# Pauli correction for Wannier excitons: beyond the dilute limit

## Starting point

Excitons compete for electron and hole states. Take one spin state for each carrier, with fermion creation operators $c_k^\dagger$ and $d_k^\dagger$. A zero-momentum 1s exciton is created by

$$B^\dagger=\sum_k\phi_k\,c_k^\dagger d_{-k}^\dagger,\qquad p_k=|\phi_k|^2,\qquad \sum_k p_k=1 .$$

We hold $\phi_k$ fixed and average in the state $(B^\dagger)^N|0\rangle$, whose squared norm is $N!\,\chi_N$. Ideal bosons have $\chi_N=1$.

Pair creation operators commute and square to zero, so $\chi_N$ sums $p_{k_1}\cdots p_{k_N}$ over ordered lists of distinct wavevectors. Let $\chi_N^{(k)}$ be that sum with mode $k$ omitted. The occupation $f_k$ of this mode obeys

$$f_k(N)=\frac{Np_k\,\chi_{N-1}^{(k)}}{\chi_N},\qquad 1-f_k(N)=\frac{\chi_N^{(k)}}{\chi_N}.$$

Since $\chi_{N+1}=\sum_kp_k\chi_N^{(k)}$,

$$r_N\equiv\frac{\chi_{N+1}}{\chi_N}=1-\sum_kp_kf_k(N),\tag{1}$$

$$f_k(N)=Np_k\,\frac{1-f_k(N-1)}{r_{N-1}}.\tag{2}$$

The fermion algebra gives $[B,B^\dagger]=1-\sum_kp_k(c_k^\dagger c_k+d_{-k}^\dagger d_{-k})$, hence $\langle[B,B^\dagger]\rangle=2r_N-1$.

## Where diluteness enters

Assume $Np_0\ll1$, where $p_0$ is the largest weight, and replace the fraction in (2) by 1. Then $f_k=Np_k$: the excitons already present block the newcomer but not one another. With $P_m=\sum_kp_k^m$,

$$r_N\simeq1-NP_2,\qquad\langle[B,B^\dagger]\rangle\simeq1-2NP_2 .$$

## The first correction

To restore mutual blocking, insert the first-order results for $N-1$ excitons into (2) and expand:

$$f_k(N)\simeq Np_k\left[1-(N-1)(p_k-P_2)\right].$$

Equation (1) becomes, to second order,

$$r_N\simeq1-NP_2+N(N-1)(P_3-P_2^2).$$

The new term is non-negative because $P_3-P_2^2=\sum_kp_k(p_k-P_2)^2$. Blocking shifts occupation toward modes of lower weight, which obstruct the newcomer less. Equivalently,

$$r_N\simeq1-NP_2(1-\delta),\qquad\langle[B,B^\dagger]\rangle\simeq1-2NP_2(1-\delta),$$

$$\delta=(N-1)\,\frac{P_3-P_2^2}{P_2}.$$

Now take hydrogenic envelopes, with electron–hole separation $\rho$ and 3D Bohr radius $a$. Fourier transformation gives $p_k$. For a volume $V$ or area $A$ of linear size much greater than $a$, sums become integrals. The density $n$ is $N/V$ or $N/A$, with $N\gg1$.

| | 3D | 2D |
|---|---|---|
| Envelope | $e^{-\rho/a}$ | $e^{-2\rho/a}$ |
| $p_k$ | $\dfrac{64\pi a^3/V}{(1+k^2a^2)^4}$ | $\dfrac{2\pi a^2/A}{(1+k^2a^2/4)^3}$ |
| $P_2$ | $\dfrac{33\pi}{2}\dfrac{a^3}{V}$ | $\dfrac{4\pi}{5}\dfrac{a^2}{A}$ |
| $P_3$ | $\dfrac{4199\pi^2}{8}\dfrac{a^6}{V^2}$ | $\pi^2\dfrac{a^4}{A^2}$ |
| $\delta$ | $\dfrac{2021\pi}{132}\,na^3$ | $\dfrac{9\pi}{20}\,na^2$ |

## Size for yellow excitons in Cu₂O

Model the yellow 1s exciton as 3D hydrogenic, with the compiled static dielectric constant $\varepsilon$ = 7.5 (Kavoulakis 1997) and an assumed reduced mass $\mu$ of 0.4 free-electron masses $m_e$. With $a_0$ the atomic Bohr radius, $a=\varepsilon a_0m_e/\mu$ = 0.992 nm. The following numbers belong to this model.

| $n$ (cm⁻³) | $Np_0$ | $NP_2$ | $\delta$ (%) |
|---|---|---|---|
| 10¹⁶ | 0.00196 | 5.06 × 10⁻⁴ | 0.0470 |
| 10¹⁷ | 0.0196 | 0.00506 | 0.470 |
| 10¹⁸ | 0.196 | 0.0506 | 4.70 |

To check the truncation, let $N\to\infty$ at fixed density. Then $f_k(N-1)\to f_k(N)$, and (2) gives $f_k=Np_k/(r+Np_k)$. Solving $\sum_kf_k=N$ numerically at the highest tabulated density yields $r$ = 0.9516, against 0.9494 at first order and 0.9517 at second order. The correction removes more than nine tenths of the first-order error.

Compared with the numerical solution for $r$, the first-order result falls too fast with density, while the second-order result stays much closer and lies slightly above it. The plot shows all three at fixed $a$ = 0.992 nm. They merge in the dilute limit and separate beyond the highest tabulated density, where $Np_0$ is no longer small.

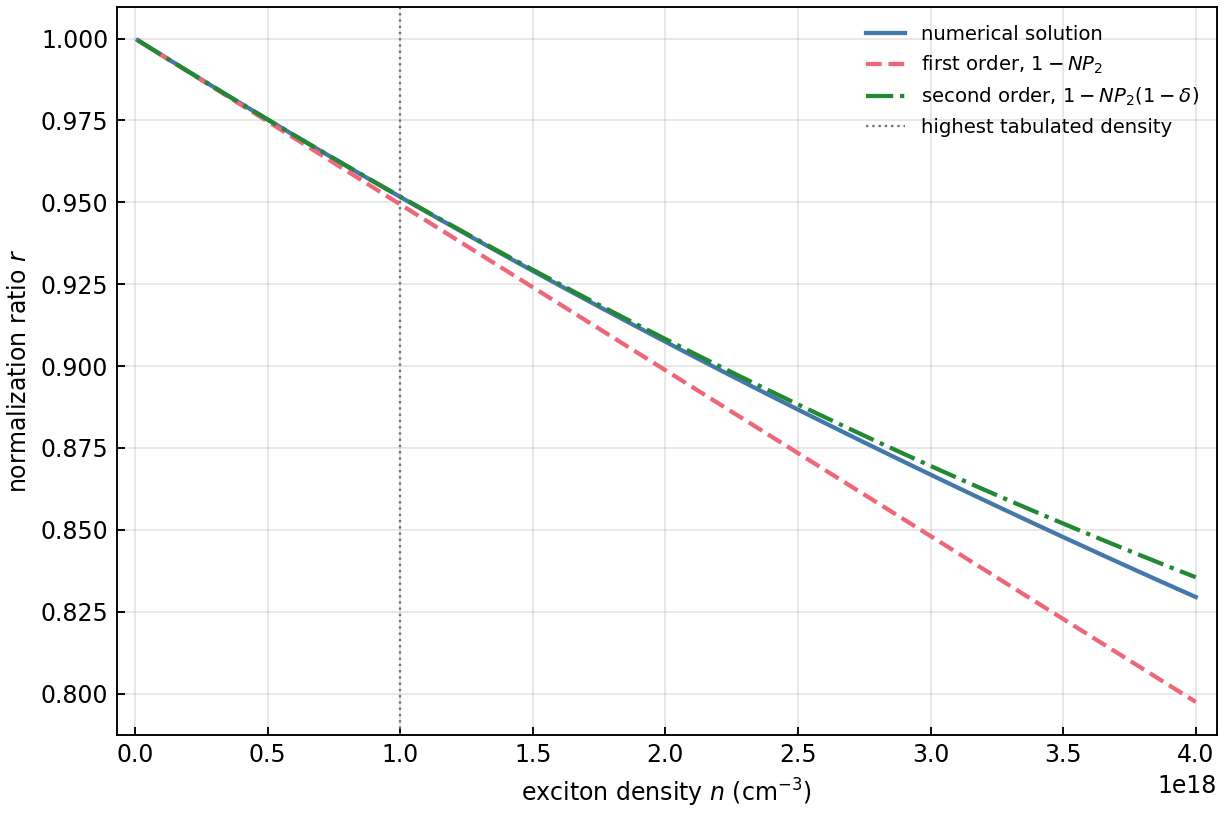

At that density it raises $\langle[B,B^\dagger]\rangle$ from 0.899 to 0.903. The correction stays below 1% of the Pauli term for densities under 2.1 × 10¹⁷ cm⁻³.